\section*{Heat current in a harmonic lattice with momentum exchange}

A ring of $N$ equal masses $m$ at spacing $a$ has displacements $q_x$, momenta $p_x$, nearest-neighbour springs $K$ and a pinning frequency $\omega_0$, which is zero for the unpinned chain. Write $c=\sqrt{K/m}$, a speed in sites per unit time. The wavenumber $k$ is in radians per site, all frequencies are angular, and
\begin{equation}
\omega(k)^2=\omega_0^2+c^2\psi(k),\qquad \psi(k)=4\sin^2(k/2).
\end{equation}
Noise acts on top of Newton's equations: each bond swaps the momenta of its two ends at rate $\gamma$, independently of the other bonds. A swap preserves total momentum and total energy, and it leaves the canonical distribution at temperature $T$ invariant.

\subsection*{Problem 1. What do the springs do to the current?}

Give each site its kinetic and pinning energy and half the energy of each adjoining spring. Find the total spring current $J$ and its rate of change without noise.

\emph{Predict first: does $J$ decay, oscillate or stay constant?}

\textbf{Solution.} Differentiating the site energy with Newton's equations gives the current from $x$ to $x+1$:
\begin{equation}
j_{x,x+1}=-\frac{K}{2m}(q_{x+1}-q_x)(p_x+p_{x+1}).
\end{equation}
Summing over the ring and collecting the factors of $p_x$,
\begin{equation}
J=-\frac{K}{2m}\sum_x p_x(q_{x+1}-q_{x-1})=\sum_{x,y}f(y-x)\,p_xq_y,
\end{equation}
where $f(\pm1)=\mp K/2m$ and $f=0$ otherwise. Thus $f$ is odd.

Let the force be $-\sum_y\Phi_{xy}q_y$, and let $F$ be the matrix with entries $F_{xy}=f(y-x)$. Newton's equations give
\begin{equation}
\dot J=\frac1m\,p^{\mathsf T}Fp-q^{\mathsf T}\Phi Fq .
\end{equation}
$F$ is antisymmetric, so the first term vanishes. $\Phi$ is symmetric and commutes with $F$, because both are translation invariant. Hence $\Phi F$ is antisymmetric too, and the second term vanishes. The current stays constant, and the argument holds for every odd $f$.

\subsection*{Problem 2. What do the swaps do?}

Let $L$ be the generator of the full dynamics, springs and swaps together. Find $LJ$, and solve the resolvent equation $(\lambda-L)u=J$ for $\lambda>0$.

\emph{Predict first: will new kinds of products, such as $p_xp_y$, appear?}

\textbf{Solution.} Site $x$ belongs to two bonds, so the swaps change $p_x$ at the mean rate
\begin{equation}
\gamma\,(p_{x+1}+p_{x-1}-2p_x).
\end{equation}
Moving the differences onto $f$ by summation by parts replaces $f(r)$ by $\gamma[f(r+1)+f(r-1)-2f(r)]$. This is again odd, so by Problem 1 the springs contribute nothing at any later stage. No new products appear, and the equation closes.

With $\hat f(k)=\sum_r f(r)e^{ikr}$, the generator multiplies $\hat f$ by $-\gamma\psi(k)$. The resolvent solution is $u=\sum_{x,y} g(y-x)p_xq_y$ with
\begin{equation}
\hat g(k)=\frac{\hat f(k)}{\lambda+\gamma\psi(k)},\qquad \hat f(k)=-\frac{iK}{m}\sin k .
\end{equation}
Inverting the Laplace transform, the mean of $J(t)$ for given initial data has the kernel $\hat f_t(k)=\hat f(k)e^{-\gamma\psi(k)t}$.

\subsection*{Problem 3. The correlation function}

Compute $C(t)=\lim_{N\to\infty}\langle J(t)J(0)\rangle/N$.

\emph{Predict first: which property of a phonon will weight the exponential?}

\textbf{Solution.} In the canonical distribution momenta are independent of positions. Each momentum has variance $mk_BT$, and a position mode with $\omega\neq0$ has variance $k_BT/(m\omega^2)$. For $\omega_0=0$ the uniform displacement drops out, because $\hat f(0)=0$. Therefore
\begin{equation}
C(t)=(k_BT)^2\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac{|\hat f(k)|^2}{\omega(k)^2}\,e^{-\gamma\psi(k)t}.
\end{equation}
Differentiating $\omega^2$ gives the group velocity $v=d\omega/dk=c^2\sin k/\omega$, and $|\hat f|^2/\omega^2=v^2$. So
\begin{equation}
C(t)=(k_BT)^2\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,v(k)^2e^{-\gamma\psi(k)t}.
\end{equation}

Without pinning $v^2=c^2\cos^2(k/2)$, and the integral becomes a pair of modified Bessel functions:
\begin{equation}
C(t)=\tfrac12(k_BT)^2c^2\,e^{-2\gamma t}\left[I_0(2\gamma t)+I_1(2\gamma t)\right].
\end{equation}

\subsection*{Problem 4. Long times in $d$ dimensions}

Take a simple cubic lattice in $d$ dimensions, with one displacement component per site and springs and swaps on all nearest-neighbour bonds. Find the decay of $C(t)$ for the current along axis 1.

\emph{Predict first: does pinning make the tail longer or shorter?}

\textbf{Solution.} The kernel is again odd, so Problems 1 to 3 carry over with $\psi=\sum_i4\sin^2(k_i/2)$, $v_1=c^2\sin k_1/\omega$ and the measure $d^dk/(2\pi)^d$. At long times the region near $k=0$ dominates, where $\psi\simeq k^2$.

Without pinning $v_1^2\simeq c^2k_1^2/k^2$, whose angular average is $c^2/d$. Hence
\begin{equation}
C(t)\simeq(k_BT)^2\,\frac{c^2}{d}\,(4\pi\gamma t)^{-d/2}.
\end{equation}
With pinning $v_1^2\simeq c^4k_1^2/\omega_0^2$, and the extra factor $k_1^2$ averages to $1/(2\gamma t)$:
\begin{equation}
C(t)\simeq(k_BT)^2\,\frac{c^4}{2\omega_0^2\gamma t}\,(4\pi\gamma t)^{-d/2}.
\end{equation}
Pinning shortens the tail from $t^{-d/2}$ to $t^{-d/2-1}$, because it stops the long waves.

The correlation function $C(t)$, in units of $(k_BTc)^2$, is plotted against $\gamma t$ for $d=1$, without pinning and with $\omega_0=c$, together with the two long-time forms. Each full curve starts below its power law and joins it at long times, and the pinned curve falls more steeply.

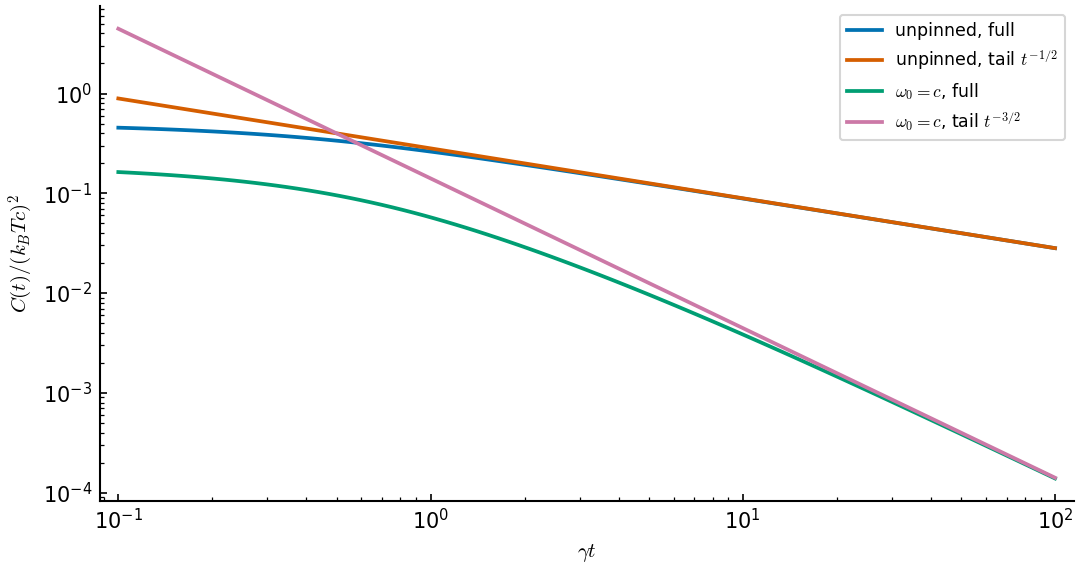

\subsection*{Problem 5. From correlation to conductivity}

Define the conductivity at length $N$ by cutting the Green--Kubo integral of the infinite lattice at the transit time $t_N=N/c$:
\begin{equation}
\kappa_N=\frac{a^{2-d}}{k_BT^2}\int_0^{t_N}C(t)\,dt .
\end{equation}
How does it grow with $N$?

\emph{Predict first: in which cases does the integral converge?}

\textbf{Solution.} Without pinning, inserting the tails gives
\begin{equation}
\kappa_N\simeq k_Ba\,c^2\sqrt{\frac{t_N}{\pi\gamma}}\propto N^{1/2}\quad(d=1),\qquad
\kappa_N\simeq\frac{k_Bc^2}{8\pi\gamma}\ln N\quad(d=2).
\end{equation}
For $d\ge3$ without pinning, and for every $d$ with pinning, the tail falls faster than $1/t$ and $\kappa_N$ tends to a finite value.

The cut matters. On an unpinned ring of fixed $N$, integrated to infinite time, the $k$ integral is a sum over $k=2\pi n/N$ with $n=1,\dots,N-1$:
\begin{equation}
\frac{k_Ba\,c^2}{4\gamma N}\sum_{n=1}^{N-1}\cot^2\frac{\pi n}{N}=k_Ba\,c^2\,\frac{(N-1)(N-2)}{12\gamma N}.
\end{equation}
This grows as $N$, not as $N^{1/2}$. The square root belongs to the limit $N\to\infty$ in $C(t)$ followed by the cut at $t_N$.

\subsection*{Problem 6. A chain with a given exchange rate}

An unpinned chain has band-top frequency $\omega_m=2c$ and exchange rate $\gamma=g\,\omega_m$ with $g=0.1$. Find $\kappa_N$ for $N=100$, $400$ and $1600$.

\emph{Predict first: if $N$ is quadrupled, by what factor does $\kappa_N$ grow?}

\textbf{Solution.} Put $z=2\gamma t_N=4gN$. Integrating the Bessel form of $C(t)$ gives
\begin{equation}
\frac{\kappa_N}{k_Ba\,\omega_m}=\frac{1}{16g}\left\{2z\,e^{-z}[I_0(z)+I_1(z)]+e^{-z}I_0(z)-1\right\}.
\end{equation}
For large $z$, $e^{-z}I_0$ and $e^{-z}I_1$ both approach $1/\sqrt{2\pi z}$, and
\begin{equation}
\frac{\kappa_N}{k_Ba\,\omega_m}=\sqrt{\frac{N}{8\pi g}}-\frac1{16g}+O(N^{-1/2}).
\end{equation}
Here the coefficient of $\sqrt N$ is 0.631 and the constant subtracted is 0.625. In units of $k_Ba\,\omega_m$:

\begin{center}
\begin{tabular}{rcc}
$N$ & $\kappa_N$, Bessel formula & $\sqrt{N/(8\pi g)}$\\ \hline
100 & 5.70 & 6.31\\
400 & 12.0 & 12.6\\
1600 & 24.6 & 25.2
\end{tabular}
\end{center}

The first quadrupling multiplies $\kappa_N$ by 2.10 and the second by 2.05. The corresponding exponents, $\ln(\text{ratio})/\ln4$, are 0.537 and 0.518. They exceed $1/2$ because of the subtracted constant, and they tend to $1/2$ as $N$ grows.

Swaps also carry kinetic energy directly. In local equilibrium the mean transfer from $x$ to $x+1$ is $\gamma k_B(T_x-T_{x+1})/2$ per unit time, which adds
\begin{equation}
\kappa_{\mathrm{swap}}=\tfrac12\gamma k_Ba
\end{equation}
to the conductivity. In the table's units this is 0.0500 for every $N$, so the growth as $N^{1/2}$ comes from the spring current.